\section*{Shadow and image shift under a tilted chief ray}

\paragraph{The claim and its symbols.}
A straight absorber line lies on a reflective mask. The axis $z$ points along the outward mask normal, with $z=0$ at the effective reflection plane, the plane of a single mirror that stands for the multilayer. The axis $x$ is the line normal and $y$ runs along the line. The absorber fills
\begin{equation}
|x|<w/2,\qquad d<z<h ,
\label{eq:box}
\end{equation}
so its thickness is $h-d$, while $h$ is the height of its top above the effective plane. The chief ray makes the angle $\theta$ with the mask normal, $0<\theta<\pi/2$, and $\phi$ is the angle between the plane of incidence and the line normal. With
\begin{equation}
s=\tan\theta\cos\phi ,
\label{eq:s}
\end{equation}
the dark line at mask scale is wider than the absorber by
\begin{equation}
\Delta w = 2h\tan\theta\,|\cos\phi| = 2h|s| ,
\label{eq:width}
\end{equation}
provided that $w>2d|s|$. Let $M$ be the reduction ratio, mask length divided by wafer length, and let $\mathbf e$ be the unit vector in the mask plane along which the light advances. A displacement $\delta z$ of the whole mask along its outward normal moves the image by
\begin{equation}
\Delta\mathbf r=-\frac{\delta z\,\tan\theta}{M}\,\mathbf e ,
\qquad
\Delta x=-\frac{\delta z\, s}{M} .
\label{eq:shift}
\end{equation}
Wafer axes are oriented so that the image is upright. The magnitude of the full shift is $|\delta z|\tan\theta/M$; a line registers its component $\Delta x$ along the normal.

\section*{First derivation: tracing rays}

\paragraph{Label each ray by its point of reflection.}
The incoming and reflected directions are
\begin{equation}
(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \mp\cos\theta),
\label{eq:dirs}
\end{equation}
with the upper sign for the way down. A ray that meets the mirror at $x_0$ therefore has, at height $z$, the coordinates
\begin{equation}
x_{\rm in}(z)=x_0-sz,\qquad x_{\rm out}(z)=x_0+sz .
\label{eq:rays}
\end{equation}
The coordinate $y$ also changes, but the absorber is invariant along $y$, so it has no bearing on blocking. This is where $\cos\phi$ enters: the line registers the part of the ray's slope that crosses it.

\paragraph{Two shadows, one from each passage.}
Take $s>0$. The ray is blocked on the way down if $|x_0-sz|<w/2$ for some $z$ between $d$ and $h$. As $z$ runs through this range, the interval of blocked $x_0$ slides from centre $sd$ to centre $sh$ and sweeps out
\begin{equation}
B_{\rm in}=\left(sd-\tfrac{w}{2},\ sh+\tfrac{w}{2}\right).
\label{eq:bin}
\end{equation}
The same argument for the way up gives
\begin{equation}
B_{\rm out}=\left(-sh-\tfrac{w}{2},\ -sd+\tfrac{w}{2}\right).
\label{eq:bout}
\end{equation}
A point of the mirror plane is dark if it belongs to either set.

\paragraph{Why the two shadows join.}
The sets overlap when the left end of $B_{\rm in}$ lies to the left of the right end of $B_{\rm out}$, which is the condition $w>2sd$. Their union is then the single interval
\begin{equation}
B=\left(-\tfrac{w}{2}-sh,\ \tfrac{w}{2}+sh\right),
\label{eq:union}
\end{equation}
of length $w+2sh$. For $s<0$ the reflection $x\to-x$ turns the problem into the one just solved, and $s$ is replaced by $|s|$. For $s=0$ both sets equal the strip itself. This proves \eqref{eq:width}. If $w<2d|s|$, a bright stripe of width $2d|s|-w$ separates the two shadows, and a single line width no longer describes the pattern.

\paragraph{The gap beneath the absorber does not subtract.}
The outer ends of \eqref{eq:union} contain $h$ and no $d$. They belong to rays that graze the top edges, one on the way down and one on the way up. Light that passes through the space between the absorber's underside and the effective plane acts on the inner ends of the two sets, which the overlap hides. The height in \eqref{eq:width} is therefore the height of the top, not the thickness.

\paragraph{The image shift by the same rays.}
Let the projection optics stay focused on $z=0$ while the mask moves to $z=\delta z$. A feature at lateral position $\mathbf r$ sends its chief ray upward with lateral advance $\tan\theta\,\mathbf e$ per unit height. Extended back to the focused plane, this ray passes through
\begin{equation}
\mathbf r'=\mathbf r-\delta z\,\tan\theta\,\mathbf e .
\label{eq:back}
\end{equation}
The optics assign the feature to $\mathbf r'$, and division by $M$ gives \eqref{eq:shift}.

\paragraph{Why the shift has no factor of two.}
The shadow edge is cut by the absorber on two passages, and each passage adds $h|s|$ to the width. In the image shift the pattern moves rigidly with the mask. The incoming beam lands at a different lateral place, but a beam that is uniform across the pattern illuminates it as before. The outgoing passage alone converts height into lateral position.

\section*{Second derivation: translating a wave envelope}

\paragraph{The phase that acts as a translation.}
Consider a scalar field of wavenumber $k=2\pi/\lambda$. The line conserves the $y$ component of the wavevector. Let $q$ be the change of its $x$ component from the chief-ray value. The magnitude of the normal component is
\begin{equation}
k_z(q)=\sqrt{k^2\cos^2\theta-2kq\sin\theta\cos\phi-q^2},
\label{eq:kz}
\end{equation}
because the squares of the three components add up to $k^2$. Its expansion is
\begin{equation}
k_z(q)=k\cos\theta-sq-\frac{1+s^2}{2k\cos\theta}\,q^2+\dots
\label{eq:expand}
\end{equation}
Write the field as the chief-ray plane wave times an envelope $a(x,z)$ with spectrum $A(q)$. Free propagation through a height $\zeta$, up or down, multiplies $A(q)$ by $\exp\{i[k_z(q)-k\cos\theta]\zeta\}$. With the terms up to first order in $q$ this factor is $e^{-isq\zeta}$, and the envelope is translated:
\begin{equation}
a(x)\ \to\ a(x-s\zeta).
\label{eq:translate}
\end{equation}

\paragraph{Slices multiply, so their exponents add.}
Let the absorber attenuate intensity with coefficient $\mu$ per unit path. Let $\chi(x)$ be 1 for $|x|<w/2$ and 0 elsewhere. A slice of thickness $dz$ multiplies the envelope by $\exp[-\mu\chi(x)\,dz/(2\cos\theta)]$. Start with a uniform envelope above the mask and apply slices and translations in turn. On arrival at the mirror, the slice at height $z$ appears with argument $x-sz$. After reflection the field rises through the slices again. Translated back to the focused plane $z=0$, the slice at height $z$ appears with argument $x+sz$. The intensity relative to the open mirror is
\begin{equation}
I(x)=e^{-\mu P(x)},\qquad
P(x)=\frac{1}{\cos\theta}\int_d^h\left[\chi(x-sz)+\chi(x+sz)\right]dz .
\label{eq:path}
\end{equation}

\paragraph{The edge from an exponential transform.}
The extent of $P$ can be found without drawing any interval. For $\kappa>0$ define
\begin{equation}
G(\kappa)=\int_{-\infty}^{\infty}P(x)\,e^{\kappa x}\,dx .
\label{eq:gdef}
\end{equation}
A shift of $\chi$ by $\pm sz$ multiplies its transform by $e^{\pm\kappa sz}$. The transform of $\chi$ is $2\sinh(\kappa w/2)/\kappa$. Hence
\begin{equation}
G(\kappa)=\frac{4\sinh(\kappa w/2)}{\kappa\cos\theta}\;
\frac{\sinh(\kappa sh)-\sinh(\kappa sd)}{\kappa s},
\label{eq:g}
\end{equation}
where the last fraction means $h-d$ if $s=0$.

Let $b$ be the right end of the region where $P>0$. Since $P$ is bounded and its support is finite, $G\le Ce^{\kappa b}$ with a constant $C$. For any small $\varepsilon>0$ the last stretch of the support gives
\begin{equation}
G(\kappa)\ \ge\ e^{\kappa(b-\varepsilon)}\int_{b-\varepsilon}^{b}P(x)\,dx ,
\label{eq:lower}
\end{equation}
and this integral is positive. The two bounds together yield
\begin{equation}
b=\lim_{\kappa\to\infty}\frac{\ln G(\kappa)}{\kappa}
=\frac{w}{2}+h|s| .
\label{eq:b}
\end{equation}
The second equality follows from the growth of the hyperbolic sines in \eqref{eq:g}; the term with $d$ grows more slowly than the term with $h$ when $s\ne0$.

\paragraph{From the edge to the width.}
$P$ is even in $x$, so its left end is $-b$. For $w>2d|s|$ the strips $\chi(x-sz)$ and $\chi(x+sz)$ with $z$ just above $d$ both cover $x=0$. From there the sliding strips reach each end without a break, so $P>0$ throughout $|x|<b$. In the opaque limit $\mu\to\infty$, \eqref{eq:path} gives $I\to0$ wherever $P>0$ and $I=1$ elsewhere. The dark width is $2b=w+2h|s|$, which is \eqref{eq:width} again.

\paragraph{The image shift as a linear phase.}
Raise the mask by $\delta z$. The incoming plane wave reaches it with phase factor $e^{-ik\cos\theta\,\delta z}$. The component $q$ of the reflected field, extrapolated from $z=\delta z$ back to $z=0$, gains $e^{-ik_z(q)\delta z}$. To first order in $q$ the product is
\begin{equation}
e^{-i[k_z(q)+k\cos\theta]\delta z}
= e^{-2ik\cos\theta\,\delta z}\;e^{\,isq\,\delta z}.
\label{eq:phase}
\end{equation}
The first factor is the same for all $q$ and drops out of the intensity. The second replaces $a(x)$ by $a(x+s\,\delta z)$, a displacement by $-s\,\delta z$. For $\phi=0$ this is the full shift along $\mathbf e$. A pattern varying along the perpendicular direction has $\phi=\pi/2$ and does not shift, so the vector form of \eqref{eq:shift} follows. The doubled height appears in the constant phase, and the lateral shift contains it once.

\section*{What each route assumes}

\paragraph{Shared premises.}
Both routes replace the multilayer by one mirror plane, take the absorber as long and uniform along $y$ with vertical walls, ignore reflection from its walls and top, and set the real part of its refractive index to one. Both let the illumination be uniform across the pattern.

\paragraph{Premises of the ray route.}
Light travels along straight rays at the chief-ray angle. The absorber stops every ray that enters it. The image position is assigned to the chief ray, which stands for the whole cone of rays that the optics collect. No wavelength appears.

\paragraph{Premises of the wave route.}
The field is scalar, the expansion \eqref{eq:expand} is cut after its linear term, and each slice attenuates all components as it does the chief ray. The mirror's reflection factor is the same for all retained $q$. Opacity enters at the end, as the limit $\mu\to\infty$; until then \eqref{eq:path} holds for finite attenuation. The image position follows from the spectrum, with no separate rule for the chief ray.

\paragraph{The size of the dropped phase.}
For the first diffraction order of a grating with mask pitch $p$ and lines normal to $x$, $q=2\pi/p$. Over a height $h$ the quadratic term of \eqref{eq:expand} has magnitude
\begin{equation}
\Phi_2=\frac{\pi\lambda h(1+s^2)}{p^2\cos\theta}.
\label{eq:phi2}
\end{equation}
It is even in $q$ at this order, so it alters the sharpness of the envelope and not the linear phase that carries the displacement.

\section*{Numbers for a model line}

\paragraph{Choice of height.}
Take a nickel absorber 30 nm thick as a model. Its opacity is a premise, and no other property of nickel enters. Let the effective plane lie an assumed 40 nm below its underside, so that $h=$ 70 nm. The chief-ray angle is 6$^\circ$, the reduction ratio $M=$ 4, the mask line width 64 nm and the mask pitch 128 nm. The joining condition holds at $\phi=0$, since $2ds=$ 8.41 nm is less than $w$. The shadows of neighbouring lines stay apart, since $p-w$ exceeds $\Delta w$. For a mask height error of 100 nm the results are:

\begin{center}
\begin{tabular}{cccc}
$\phi$ & $\Delta w$, mask (nm) & $\Delta w/M$, wafer (nm) & $\Delta x$, wafer (nm)\\ \hline
$0$ & 14.7 & 3.68 & $-2.63$\\
$\pi/6$ & 12.7 & 3.19 & $-2.28$\\
$\pi/3$ & 7.36 & 1.84 & $-1.31$\\
$\pi/2$ & 0 & 0 & 0
\end{tabular}
\end{center}

Inserting the thickness in place of $h$ would give 1.58 nm on the wafer at $\phi=0$, less than the tabulated widening by the factor $(h-d)/h$. At a wavelength of 13.5 nm the dropped phase \eqref{eq:phi2} is 0.184 rad at $\phi=0$.

\paragraph{Compensation on the mask.}
The widening \eqref{eq:width} does not depend on $w$. A dark width of 64 nm at $\phi=0$ therefore requires an absorber drawn 49.3 nm wide, which still satisfies the joining condition. A line with $\phi=\pi/2$ needs no such change.

\paragraph{A height tolerance.}
If the image may move by at most 0.5 nm on the wafer, \eqref{eq:shift} bounds the mask height error by $|\delta z|\le M|\Delta\mathbf r|/\tan\theta$, which is 19.0 nm here.

\section*{Comments on the fine print}

\paragraph{Where the one-sided shadow went.}
The interval \eqref{eq:union} is centred on the absorber because it refers to $z=0$. Refer the same reflected rays to the plane of the absorber top, and each point moves by $+sh$. For $s>0$ the dark interval becomes
\begin{equation}
\left(-\tfrac{w}{2},\ \tfrac{w}{2}+2sh\right).
\label{eq:top}
\end{equation}
All the widening now sits on one side, and the width is unchanged. A statement about shadow asymmetry thus needs a reference plane, whereas a statement about width does not.

\paragraph{A partly transparent corner.}
For $s>0$ and $w>(h-d)s$, take a point with $w/2+sd<x<w/2+sh$. Its incoming ray cuts the top corner of the absorber, and its outgoing ray misses the absorber. Equation \eqref{eq:path} gives $P=[h-(x-w/2)/s]/\cos\theta$. The contour at relative intensity $I_t$ then encloses the width
\begin{equation}
w+2s(h-\ell),\qquad \ell=\frac{\cos\theta}{\mu}\ln\frac{1}{I_t},
\label{eq:ell}
\end{equation}
if $\ell<h-d$ and $w>s(2d+\ell)$. The absorber acts as though its top were lower by $\ell$, and $\mu\to\infty$ restores \eqref{eq:width}. With an assumed attenuation length $1/\mu=$ 15 nm, a model parameter, and $I_t=$ 0.3, one finds $\ell=$ 18.0 nm and a widening of 10.9 nm at mask scale for $\phi=0$. This contour belongs to the intensity referred to the mirror plane, before the finite aperture of the optics acts.

The relative intensity $I(x)$ at the mirror plane is plotted across the right edge of the line for attenuation lengths of 15 nm and 5 nm, with $\phi=0$, $\theta=$ 6$^\circ$, $w=$ 64 nm, $d=$ 40 nm and $h=$ 70 nm held fixed. Each curve has a shelf where only one of the two passages crosses the absorber, and then rises to 1 at $w/2+sh$. The crossing with $I_t$ lies inside this opaque-limit edge and moves towards it as the attenuation length falls.

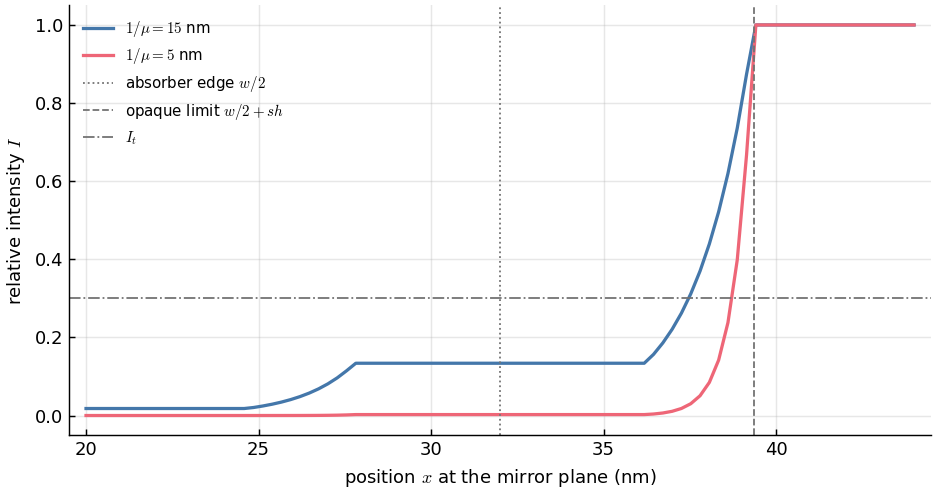

\paragraph{Unequal reductions.}
Let the optics reduce by $M_\parallel$ along $\mathbf e$ and by $M_\perp$ across it. A line edge on the mask satisfies $r_\perp\sin\phi+r_\parallel\cos\phi=c$. In wafer coordinates $R_\perp=r_\perp/M_\perp$ and $R_\parallel=r_\parallel/M_\parallel$ it becomes
\begin{equation}
M_\perp\sin\phi\,R_\perp+M_\parallel\cos\phi\,R_\parallel=c .
\label{eq:edge}
\end{equation}
Its distance from the origin is $|c|/M_\phi$ with
\begin{equation}
M_\phi=\sqrt{M_\perp^2\sin^2\phi+M_\parallel^2\cos^2\phi}.
\label{eq:mphi}
\end{equation}
Both $\Delta w$ and the normal component of the image shift are therefore divided by $M_\phi$ in place of $M$. With $M_\perp=$ 4 and $M_\parallel=$ 8, a line at $\phi=\pi/4$ has $M_\phi=$ 6.32.